## Thermal order of a planar crystal: limits and scaling

### Premises and dimensional analysis

Consider an infinite hexagonal monolayer confined to a plane, with displacement $\mathbf u(\mathbf r)$ and harmonic, isotropic elasticity:

$$H=\tfrac12\int d^2r\,\left[2\mu\,u_{ij}u_{ij}+\lambda\,u_{kk}^2\right],\qquad u_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i).$$

Stability requires $\mu>0$ and $\lambda+\mu>0$. Optical modes are left out, so each unit cell moves rigidly. Wavevectors fill a disc $q<\Lambda$ with the area of the Brillouin zone, which gives $\Lambda^2=4\pi/A_c$ for cell area $A_c$. The short length is $a_0=2\pi/\Lambda$.

Positional order at reciprocal-lattice vector $\mathbf G$ is measured by

$$C_G(r)=\langle e^{i\mathbf G\cdot[\mathbf u(\mathbf r)-\mathbf u(0)]}\rangle=e^{-W},\qquad W=\tfrac12\langle\{\mathbf G\cdot[\mathbf u(\mathbf r)-\mathbf u(0)]\}^2\rangle .$$

The second equality holds because $\mathbf u$ is Gaussian. In classical statistics $W$ is linear in $k_BT$ and quadratic in $G$. Since $\mu$ and $\lambda$ are energies per area,

$$W=\frac{k_BTG^2}{\mu}\,\Phi\!\left(\frac{\lambda}{\mu},\Lambda r,\varphi\right),$$

where $\varphi$ is the angle between $\mathbf r$ and $\mathbf G$. The dependence on distance has to be calculated.

### Distance and size

In Fourier space the transverse and longitudinal stiffnesses are $\mu q^2$ and $(\lambda+2\mu)q^2$. Equipartition gives

$$D_{ij}(\mathbf q)=\frac{k_BT}{q^2}\left[\frac{\delta_{ij}-\hat q_i\hat q_j}{\mu}+\frac{\hat q_i\hat q_j}{\lambda+2\mu}\right],$$

and $W=\int\frac{d^2q}{(2\pi)^2}\,G_iG_jD_{ij}(1-\cos\mathbf q\cdot\mathbf r)$. Integrating over the direction of $\mathbf q$, with $z=qr$ and $X=\Lambda r$, yields

$$W=\eta_G\int_0^X\frac{dz}{z}\left[1-J_0(z)-\kappa\cos2\varphi\,J_2(z)\right],$$

$$\eta_G=\frac{k_BTG^2(3\mu+\lambda)}{4\pi\mu(2\mu+\lambda)},\qquad \kappa=\frac{\lambda+\mu}{\lambda+3\mu}.$$

- **Small $X$:** expanding the Bessel functions gives $W\simeq\eta_GX^2(2-\kappa\cos2\varphi)/16$.
- **Large $X$:** integration by parts gives
$$W\simeq\eta_G\left[\ln\frac X2+\gamma-\frac{J_1(X)}X-\kappa\cos2\varphi\left(\frac12-\frac{J_1(X)}X\right)\right],$$
where $\gamma$ is Euler's constant.

The crossover is at $X\sim1$. Beyond it, $C_G\propto r^{-\eta_G}$, with an amplitude that depends on direction.

Represent a finite size $L$ by the lower cutoff $q=2\pi/L$. The trace of $D_{ij}$ then gives

$$\langle u^2\rangle=\frac{k_BT}{2\pi}\left(\frac1\mu+\frac1{\lambda+2\mu}\right)\ln\frac L{a_0}.$$

Since $\langle(\mathbf G\cdot\mathbf u)^2\rangle=G^2\langle u^2\rangle/2$, the squared order parameter is $|\langle e^{i\mathbf G\cdot\mathbf u}\rangle|^2=(L/a_0)^{-\eta_G}$. It vanishes as $L\to\infty$ for $T>0$, in accord with the Mermin–Wagner theorem. To lower it by a factor $e$, the size must grow by a factor $e^{1/\eta_G}$.

### Elastic ratio

With $x=\lambda/\mu>-1$,

$$\frac{4\pi\mu\,\eta_G}{k_BTG^2}=1+\frac1{x+2}.$$

The right side tends to $1+1/x$ for $x\gg1$ and to $2-(x+1)$ for $x\to-1$. It falls monotonically from 2 to 1 and takes the midway value $3/2$ at $x=0$, which marks the crossover. At fixed $\mu$, the elastic ratio therefore changes the exponent by less than a factor of two.

### Temperature

Let $\rho$ be the mass per area and $\omega_s=c_sq$, with $\rho c_T^2=\mu$ and $\rho c_L^2=\lambda+2\mu$. Quantum statistics replaces $k_BT/(\rho\omega_s^2)$ by $\frac{\hbar}{2\rho\omega_s}\coth\frac{\hbar\omega_s}{2k_BT}$. With $\Theta_s=\hbar c_s\Lambda/k_B$, integration gives

$$\langle u^2\rangle=\sum_{s=T,L}\frac{k_BT}{2\pi\rho c_s^2}\,\ln\frac{\sinh(\Theta_s/2T)}{\sinh(\Theta_sa_0/2TL)} .$$

For $L\gg a_0$ each branch has three regimes:

| Range | Logarithm in the sum |
|---|---|
| $T\gg\Theta_s$ | $\ln(L/a_0)+\Theta_s^2/(24T^2)$ |
| $\Theta_sa_0/L\ll T\ll\Theta_s$ | $\Theta_s/(2T)+\ln[TL/(\Theta_sa_0)]$ |
| $T\ll\Theta_sa_0/L$ | $(\Theta_s/2T)(1-a_0/L)$ |

The crossovers lie at $T\sim\Theta_s$ and $T\sim\Theta_sa_0/L$. In the last regime the prefactor cancels $1/T$, and the zero-point displacement stays finite as $L\to\infty$. Positional order is therefore long-ranged at $T=0$ in this harmonic model.

At any $T>0$, the difference between the quantum and classical $D_{ij}$ is bounded as $q\to0$. Its contribution to $W$ tends to a constant at large $r$. Quantum statistics thus changes the amplitude of $C_G$ and leaves $\eta_G$ as it stands.

### Bragg peaks

Put $\mathbf k=\mathbf q-\mathbf G$, where $\mathbf q$ is now the scattering vector. The peak shape is the Fourier transform of $C_G$. For the isotropic kernel $r^{-\eta}$ with $0<\eta<2$, and a convergence factor removed at the end,

$$\int d^2r\,e^{-i\mathbf k\cdot\mathbf r}r^{-\eta}=2\pi\,2^{1-\eta}\frac{\Gamma(1-\eta/2)}{\Gamma(\eta/2)}\,k^{\eta-2}.$$

The directional factor of $C_G$ contains no length, so it alters the amplitude and keeps the power: $S(\mathbf q)\propto|\mathbf q-\mathbf G|^{\eta_G-2}$ as $k\to0$, for $0<\eta_G<2$.

- **$\eta\ll1$:** the isotropic amplitude tends to $2\pi\eta$. Expanding $e^{-W}$ to first order at fixed $\mathbf k\ne0$, in classical statistics, restores the direction: $G_iG_jD_{ij}(\mathbf k)=2\pi\eta_G(1-\kappa\cos2\varphi_k)/k^2$, where $\varphi_k$ is the angle between $\mathbf k$ and $\mathbf G$.
- **$\eta=2$:** the integral over separations diverges logarithmically as $k\to0$.
- **$\eta>2$:** it converges at large $r$, and the peak is finite at $k=0$.

If separations are restricted to $r<R$, the isotropic kernel gives for $kR\ll1$

$$\frac{2\pi R^{2-\eta}}{2-\eta}\left[1-\frac{2-\eta}{4(4-\eta)}(kR)^2\right].$$

The divergence is then replaced by a height that scales as $R^{2-\eta}$, with the crossover at $kR\sim1$.

### Bond orientation

The local rotation is $\theta=\frac12(\partial_xu_y-\partial_yu_x)$. Longitudinal modes drop out, and the two gradients cancel the factor $1/q^2$:

$$\langle\theta^2\rangle_{\rm cl}=\frac14\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\frac{k_BT}{\mu}=\frac{k_BT}{4\mu A_c}.$$

This is finite for infinite size. Quantum statistics multiplies it by

$$Q(y)=y\int_0^1ds\,s^2\coth\frac{ys}2,\qquad y=\frac{\Theta_T}T,$$

with $Q\simeq1+y^2/24$ for $y\ll1$ and $Q\simeq y/3+4\zeta(3)/y^2$ for $y\gg1$. Equating the leading terms puts the crossover at $y=3$.

The correlation $\langle\theta(\mathbf r)\theta(0)\rangle$ is the Fourier transform of an integrable function and vanishes as $r\to\infty$. Hence

$$\langle e^{6i[\theta(\mathbf r)-\theta(0)]}\rangle\to e^{-36\langle\theta^2\rangle}>0 ,$$

which is long-range orientational order.

### Numbers for a model BN monolayer at 1000 K

Take a planar model monolayer with one B atom (10.81 amu) and one N atom (14.007 amu) per cell. The lattice constant 0.25 nm and the elastic constants $\mu=$ 110 N/m and $\lambda=$ 60 N/m are assumed, so the results belong to the model. The size is $L=$ 1000 nm, the cell area is $A_c=\sqrt3a^2/2$ for lattice constant $a$, and the first ring of peaks has $G_1=4\pi/(\sqrt3a)$.

| Quantity | Value |
|---|---|
| $a_0$ | 0.412 nm |
| $\Theta_T$, $\Theta_L$ | 1400 K, 2230 K |
| $\langle u^2\rangle^{1/2}$, classical | 14.7 pm |
| $\langle u^2\rangle^{1/2}$, quantum | 14.8 pm |
| $\eta_{G_1}$ | 0.0117 |
| Size factor $e^{1/\eta_{G_1}}$ | 1.16 × 10³⁷ |
| $\langle\theta^2\rangle$, quantum | 6.26 × 10⁻⁴ rad² |
| $e^{-36\langle\theta^2\rangle}$ | 0.978 |

The temperature lies below both $\Theta_s$, so the quantum form is used for the displacement and the rotation. The exponent needs no such change.

Temperature is varied in the plot of $\langle u^2\rangle^{1/2}$, with the size held at $L=$ 1000 nm and the elastic constants at $\mu=$ 110 N/m and $\lambda=$ 60 N/m. On cooling, the classical curve keeps falling as $\sqrt T$, while the quantum curve levels off towards the zero-point displacement. Near $\Theta_T$ and $\Theta_L$, marked by vertical lines, the two curves almost coincide; they separate clearly only well below these temperatures.

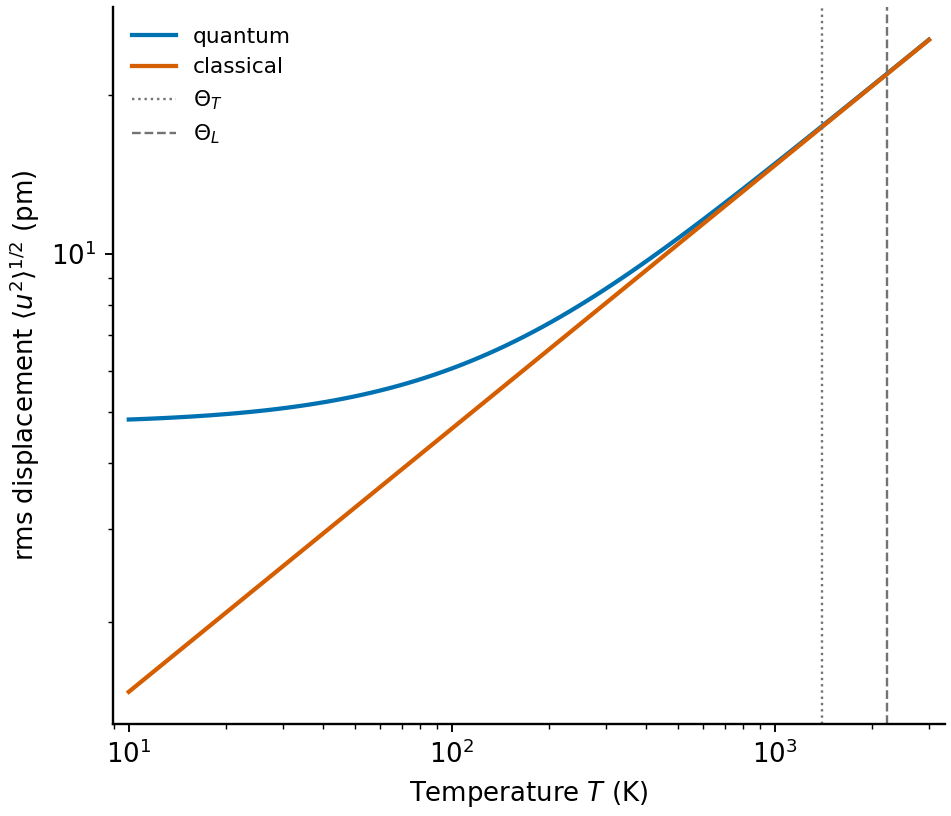

For peak indices $(h,k)$, $G^2=G_1^2(h^2+hk+k^2)$. The harmonic model therefore gives divergent peaks for $h^2+hk+k^2\le2/\eta_{G_1}=$ 170.7, and finite maxima above that value.